**Open-circuit emf of a leaky electrochemical metallisation cell**

An electrolyte film lies between an active electrode of metal M at x = 0 and a counter electrode at x = L. It conducts cations M^z+ of charge ze, with e > 0, and it also leaks electrons. The problems below derive the voltage between the open terminals and then apply it to a model Cu/Cu₂S/Pt memory cell.

**Conventions and premises**

• The cell is one-dimensional and isothermal. A prime means d/dx, and currents count as positive along +x, from the active to the counter electrode.
• The mobile species are M^z+ and electronic carriers. The anion lattice is fixed.
• Potentials are energies per particle. φ is the electric potential, μ a chemical potential and η an electrochemical potential, so η_i = μ_i + zeφ for cations and η_e = μ_e − eφ for electrons.
• σ_i and σ_e are the ionic and electronic conductivities, and σ = σ_i + σ_e. The ionic transference number is t_ion = σ_i/σ.
• V is the potential of the counter terminal minus that of the active terminal.
• Both contacts exchange ions and electrons without interface loss, unless a problem states that a contact blocks ions.

**Problem 1. What the voltmeter reads**

An ideal voltmeter is connected through two leads of the same metal. (a) Express V through the electrochemical potential of electrons in the film. (b) The compiled work functions are 4.73 eV for Cu(100) (Patra 2017) and 5.91 eV for Pt(111) (Tran 2019). Does their difference add to V?

**Solution 1**

(a) The leads have the same composition and temperature, so μ_e is equal in both. The difference of η_e between them is then −e times the difference of φ:

V = −[η_e(counter lead) − η_e(active lead)]/e.

The ideal meter draws no current, so η_e is flat along each lead and electrode. Loss-free contacts make η_e continuous into the film. Therefore

V = [η_e(0) − η_e(L)]/e.   (1)

(b) No. Equation (1) contains η_e alone. The work function W is the energy needed to take an electron from the Fermi level to rest just outside a bare face, where the potential is ψ. Hence W = −eψ − η_e. If η_e is equal in both metals, then V = 0 while

ψ_Pt − ψ_Cu = −(W_Pt − W_Cu)/e = −1.18 V.

The work-function difference appears between points outside the two bare faces, and not between the terminals.

**Problem 2. Driving forces and currents**

Relate η_i and η_e to the chemical potential μ_M of neutral metal dissolved in the film. Then write the electric current density j, assuming that each species is driven by its own gradient, without cross-coupling.

**Solution 2**

Local equilibrium of the reaction M ⇌ M^z+ + z e⁻ requires

μ_M = η_i + zη_e = μ_i + zμ_e.   (2)

The terms +zeφ and −zeφ cancel, so μ_M depends on local composition and temperature, not on the electric potential.

The particle fluxes are

J_i = −(σ_i/z²e²) η_i′,  J_e = −(σ_e/e²) η_e′.

The factors z²e² and e² follow from Ohm's law. In a uniform composition η_i′ = zeφ′, and the cation current zeJ_i becomes −σ_iφ′, as it must. The electron current −eJ_e likewise becomes −σ_eφ′.

The total current density is

j = zeJ_i − eJ_e = −(σ_i/ze) η_i′ + (σ_e/e) η_e′.   (3)

If holes are present and in local equilibrium with the electrons, then η_h = −η_e. Their current is −(σ_h/e) η_h′ = +(σ_h/e) η_e′, which has the form of the electron term. Equation (3) therefore still holds when σ_e is the sum of the electron and hole conductivities.

**Problem 3. The open circuit**

The terminals are open and the film stays locally neutral. Find η_e′ in terms of μ_M′, and find the flux of metal that remains.

**Solution 3**

Neutrality forbids a build-up of charge, so j has the same value at every x. Open terminals make that value zero. Setting j = 0 in (3) gives

(σ_i/z) η_i′ = σ_e η_e′.

Equation (2) gives η_i′ = μ_M′ − zη_e′. Substitution yields

(σ_i/z) μ_M′ = (σ_i + σ_e) η_e′,

and therefore

η_e′ = (t_ion/z) μ_M′.   (4)

The cation gradient is what remains: η_i′ = (1 − t_ion) μ_M′. The cation flux is

J_i = −κ μ_M′,  κ = σ_iσ_e/(σz²e²).   (5)

Zero electric current does not mean zero transport. Cations and electrons travel together in the ratio 1 : z, which amounts to a flow of neutral metal down the gradient of μ_M. This flow vanishes if either conductivity vanishes.

**Problem 4. The emf**

Integrate (4) across the film. Show what becomes of the result if t_ion is constant, and find the polarity.

**Solution 4**

Inserting (4) into (1) gives

V = −(1/ze) ∫₀ᴸ t_ion μ_M′ dx.

If t_ion is a function of μ_M, the variable of integration can be changed from x to μ_M:

V = (1/ze) ∫ t_ion dμ_M, taken from μ_M(L) to μ_M(0).   (6)

The shape of the profile between the contacts has dropped out. The end values of μ_M and the function t_ion(μ_M) determine V.

Now define the metal activity a by μ_M = μ_M° + kT ln a, where μ_M° belongs to pure M and k is Boltzmann's constant. At an active electrode of pure M, a(0) = 1. Let a_c be the activity at the counter contact. For constant t_ion,

V = t_ion V_N,  V_N = (kT/ze) ln(1/a_c).   (7)

V_N is the Nernst voltage, which results for t_ion = 1. For a_c < 1 and t_ion > 0 the voltage is positive, so the counter electrode is the positive terminal. For t_ion = 0 the voltage is zero, whatever the difference in activity.

**Problem 5. Equivalent circuit and meter loading**

Let σ_i and σ_e be constant and let the film have area A. Find the current the cell delivers at terminal voltage V. Then find the reading of a voltmeter with input resistance R_m while a_c is held fixed.

**Solution 5**

Average (3) over the thickness. The ionic part needs the difference of η_i between the contacts. By (1) and (2) this is

η_i(0) − η_i(L) = zeV_N − zeV.

The averaged ionic current density is therefore σ_i(V_N − V)/L. The averaged electronic part is −σ_eV/L. Their sum is

j = [σ_i(V_N − V) − σ_eV]/L = (σ/L)(t_ion V_N − V).   (8)

The first form describes a source V_N in series with the ionic resistance R_i = L/(σ_iA), shunted inside the film by the electronic resistance R_e = L/(σ_eA). The second form is its Thévenin equivalent: a source t_ion V_N with internal resistance R = L/(σA). At j = 0 the divider R_e/(R_i + R_e) equals σ_i/σ = t_ion, in agreement with (7).

A real meter draws the current V/R_m = jA. Equation (8) then gives

V_read = t_ion V_N R_m/(R_m + R).   (9)

The leak acts in two ways. It lowers the open-circuit voltage by the factor t_ion, and it lowers the internal resistance from R_i to R.

**Problem 6. A leak that depends on the metal content**

Let the leak consist of non-degenerate holes with constant mobility. Let σ_i and μ_i be uniform across the film. Denote by r the ratio σ_e/σ_i at a = 1. Find V.

**Solution 6**

With μ_i uniform, (2) gives dμ_e = dμ_M/z. Local equilibrium gives μ_h = −μ_e, and the density of non-degenerate holes is proportional to exp(μ_h/kT). The hole conductivity therefore varies as a^(−1/z): less metal means more holes. The transference number becomes

t_ion = 1/(1 + r a^(−1/z)).

Put u = a^(1/z), so that dμ_M = kT da/a = zkT du/u. With u_c = a_c^(1/z), equation (6) becomes

V = (kT/e) ∫ du/(u + r) from u_c to 1 = (kT/e) ln[(1 + r)/(u_c + r)].   (10)

Two consequences follow.

• For r → 0, equation (10) becomes (kT/e) ln(1/u_c) = V_N, the leak-free value.
• Since ln(1 + y) < y for y > 0, and the argument of the logarithm is 1 + (1 − u_c)/(u_c + r), the voltage obeys V < (kT/e)/r for every u_c between 0 and 1. Lowering the activity at the counter contact cannot raise V beyond this bound.

The ratio V/V_N is, by (6), the average of t_ion over μ_M. It equals the local t_ion at every point if t_ion is constant. In the hole model t_ion falls towards the counter electrode, so the average lies below the value at the active electrode.

**Problem 7. How long the emf lasts**

At time zero the film has uniform activity a_c, apart from the plane x = 0, where the active electrode holds a = 1. The counter electrode now blocks cations and takes up no metal. Let σ_i, σ_e and the chemical capacitance χ = dc/dμ_M be constant, where c is the number of metal atoms per volume in the film. Find V(t) with open terminals.

**Solution 7**

Conservation of metal reads ∂c/∂t = −∂J_i/∂x. With (5) this becomes a diffusion equation:

χ ∂μ_M/∂t = κ ∂²μ_M/∂x².

Use the scaled deficit w = (μ_M° − μ_M)/[kT ln(1/a_c)]. It satisfies w = 0 at x = 0. It also satisfies ∂w/∂x = 0 at x = L, because J_i vanishes there, and it starts from w = 1. The sine functions that meet both boundary conditions are sin[(2n + 1)πx/2L] with n = 0, 1, 2, … The expansion coefficients of the initial value 1 are 4/[(2n + 1)π]. Each term decays by the diffusion equation, so

w(x,t) = Σ 4/[(2n + 1)π] · sin[(2n + 1)πx/2L] · exp[−(2n + 1)²t/τ],

τ = 4L²χ/(π²κ).

At x = L the sine equals (−1)ⁿ. Equation (7), applied to the momentary end values, gives

V(t) = t_ion V_N Σ 4(−1)ⁿ/[(2n + 1)π] · exp[−(2n + 1)²t/τ].   (11)

Here V_N is the Nernst voltage at time zero. The voltage tends to zero, although no charge passes through the external circuit. Neutral metal fills the film until μ_M is uniform. Since κ contains the product σ_iσ_e, the discharge needs both carriers: for σ_e → 0, τ grows without bound.

**Problem 8. Model Cu/Cu₂S/Pt cell with dominant electronic leakage**

Treat the Cu₂S film as a model layer in which Cu⁺ is the mobile cation, so z = 1. The following data are given or assumed:

• temperature 300 K, film thickness 50 nm, square cell of side 100 nm (given);
• meter input resistance 10 GΩ (given);
• copper activity at the Pt contact a_c = 0.001 (assumed);
• σ_i = 10⁻⁵ S/cm and σ_e = 2 × 10⁻⁴ S/cm (assumed);
• chemical capacitance χ = 10²¹ eV⁻¹ cm⁻³ (assumed).

(a) Find the emf for constant conductivities. (b) Find the meter reading and the internal copper transport while a sink at the Pt contact holds a_c. (c) Repeat the emf for hole leakage, taking the stated σ_e as the value at the Cu contact. (d) The sink is absent and Pt blocks copper. How fast does the emf of part (a) decay?

**Solution 8**

(a) The transference number is

t_ion = σ_i/(σ_i + σ_e) = 0.0476.

The Nernst voltage is V_N = (kT/e) ln(1/a_c) = 179 mV. Equation (7) gives

V = t_ion V_N = 8.50 mV,

with Pt positive. The missing 170 mV drive the cations through the film against its ionic resistance.

(b) The internal resistance is R = L/(σA) = 238 MΩ. By (9) the meter reads 8.31 mV, which is 2.3 % below the emf.

With an ideal meter in its place, the electronic current density has magnitude σ_eV/L = 0.340 A/cm². The thickness-averaged ionic current density has the same magnitude and the opposite direction. In the steady state it carries 2.12 × 10⁴ copper atoms per nm² and second from Cu to Pt, with zero current in the leads.

(c) The ratio at the Cu contact is r = σ_e/σ_i = 20. Equation (10) with z = 1 gives

V = (kT/e) ln[(1 + r)/(a_c + r)] = 1.26 mV.

This lies below the bound (kT/e)/r = 1.29 mV. The two leakage models compare as follows:

| Quantity | Constant leak | Hole leak |
|---|---|---|
| t_ion at the Cu contact | 0.0476 | 0.0476 |
| t_ion at the Pt contact | 0.0476 | 5.00 × 10⁻⁵ |
| average V/V_N | 0.0476 | 0.00706 |
| emf in mV | 8.50 | 1.26 |

Both models have the same Nernst voltage and the same leak at the Cu contact. Multiplying V_N by the t_ion of the Cu contact overestimates the emf of the hole model by a factor of 6.75. The integral (6) covers both cases.

The emf falls to half of V_N at r = 0.0316 for hole leakage, but only at r = 1 for a constant leak. The two curves show V against the ratio r = σ_e/σ_i at the Cu contact, with a_c = 0.001 and T = 300 K held fixed. They start together near V_N at small r and are furthest apart at intermediate leakage, well below the ratio of the model cell.

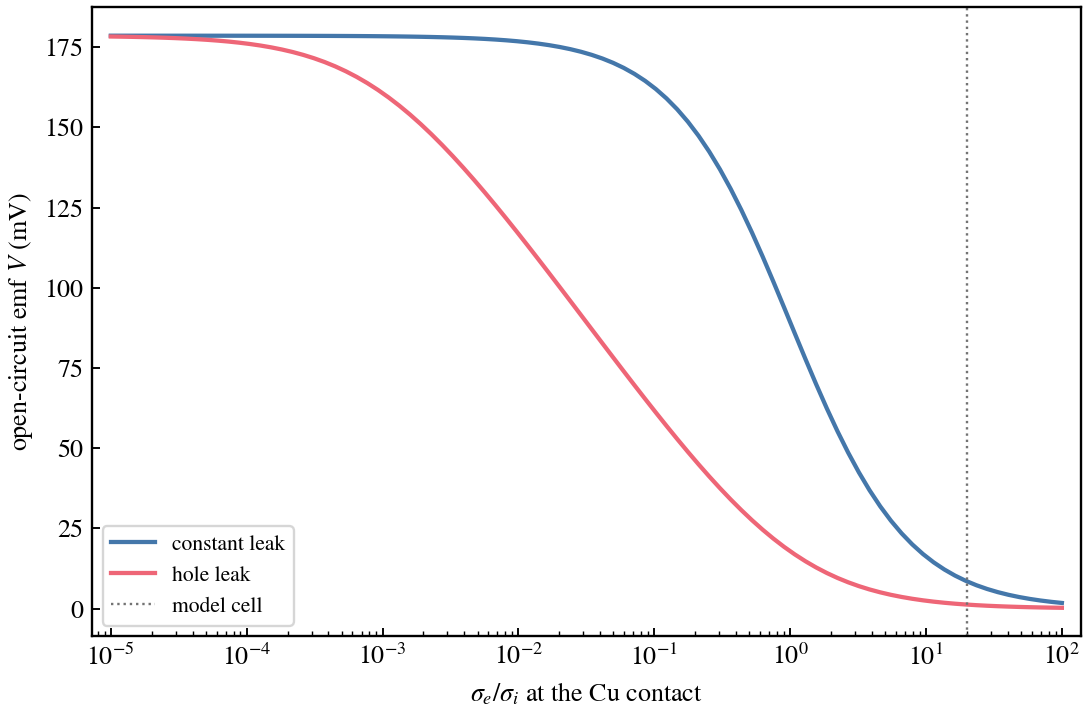

(d) With z = 1, the time constant is

τ = 4L²χe²(σ_i + σ_e)/(π²σ_iσ_e) = 0.170 ms.

Solving (11) for half the initial voltage gives t = 0.935 τ = 0.159 ms. After 5τ, 0.858 % of the initial emf remains. In this model the open-circuit voltage records a copper deficit at the Pt contact, and the same electronic leak that reduces the voltage also lets the deficit disappear.